# How far to turn r for a temporary anion

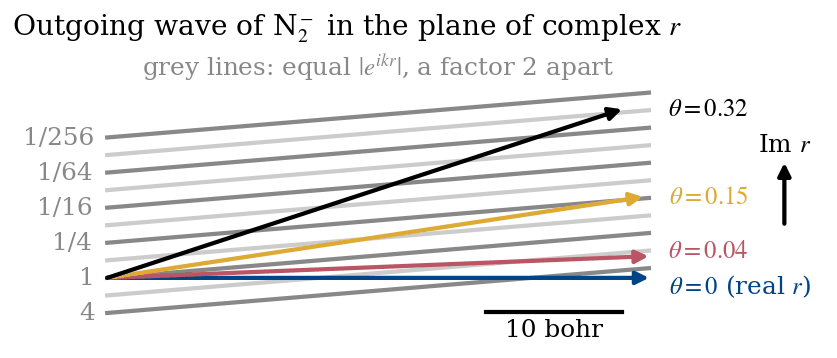

N₂⁻ soon loses its extra electron. Its outgoing wave, $e^{ikr}$ at large distance $r$, has a complex wave number $k$ and grows outwards, because the electron found farther out left earlier, when more of the anion remained. Decaying Gaussian functions cannot represent such a wave. Complex scaling therefore follows it along a tilted ray, $r=\rho e^{i\theta}$, with $\rho$ real and the angle $\theta$ as the setting.

Each arrow is such a ray, 40 bohr long. To read it, compare its tip with the grey lines there, tracing them back to their labels on the left. The pale lines are the unlabelled factors of 2 in between. The blue tip lies about half a spacing below the lowest line.

| Arrow | $\theta$ (rad) | Size of wave at tip (start = 1) | Doublings (+) or halvings (−) |
|---|---:|---:|---:|
| blue | 0 | 6 | +2.5 |
| red | 0.04 | 2.5 | +1.3 |
| gold | 0.15 | 1/4 | −2 |
| black | 0.32 | just under 1/128 | −7 |

## What the table shows

**The angle acts at a steady rate.** Divide the changes in the last column by the changes in angle:

$$\frac{1.2}{0.04}=30,\qquad \frac{3.3}{0.11}=30,\qquad \frac{5}{0.17}\approx 29.$$

Over these 40 bohr, every extra 0.03 rad or so halves the wave at the tip once more. The sizes look wildly uneven, but their logarithms fall almost on a straight line.

**There is a threshold.** The 2.5 doublings on the real axis are used up at $\theta\approx2.5/30\approx0.08$. No arrow is drawn there, but a grey line is: the one that starts at 1. Measure its rise with the 10 bohr bar and divide by its horizontal run to check the result. The red arrow lies below this line, so its wave still grows; turning $r$ a little is not enough.

**The threshold contains the lifetime.** Along that grey line the tilt of $r$ just cancels the phase of $k$, which is therefore about −0.08. Since the energy $E=E_r-i\Gamma/2$ is proportional to $k^2$, its phase is twice as large:

$$\frac{\Gamma}{2E_r}\approx\tan 0.16\approx0.16 .$$

The width $\Gamma$ is thus about a third of the position $E_r$. A relatively narrower resonance would need less turning.

The lines were drawn for a resonance computed with the N₂ orbitals frozen and the nuclei fixed. It lies at 3.9 eV, well above the measured 2.3 eV or so, so the threshold belongs to this model.

**Past the threshold, the setting changes the wave but should not change the answer.** With a complete basis, the resonance energy would be the same on the gold and black rays. With a finite one it drifts, so one searches for the scale and angle at which it moves least. Here that search led to the black arrow, at about four times the threshold angle.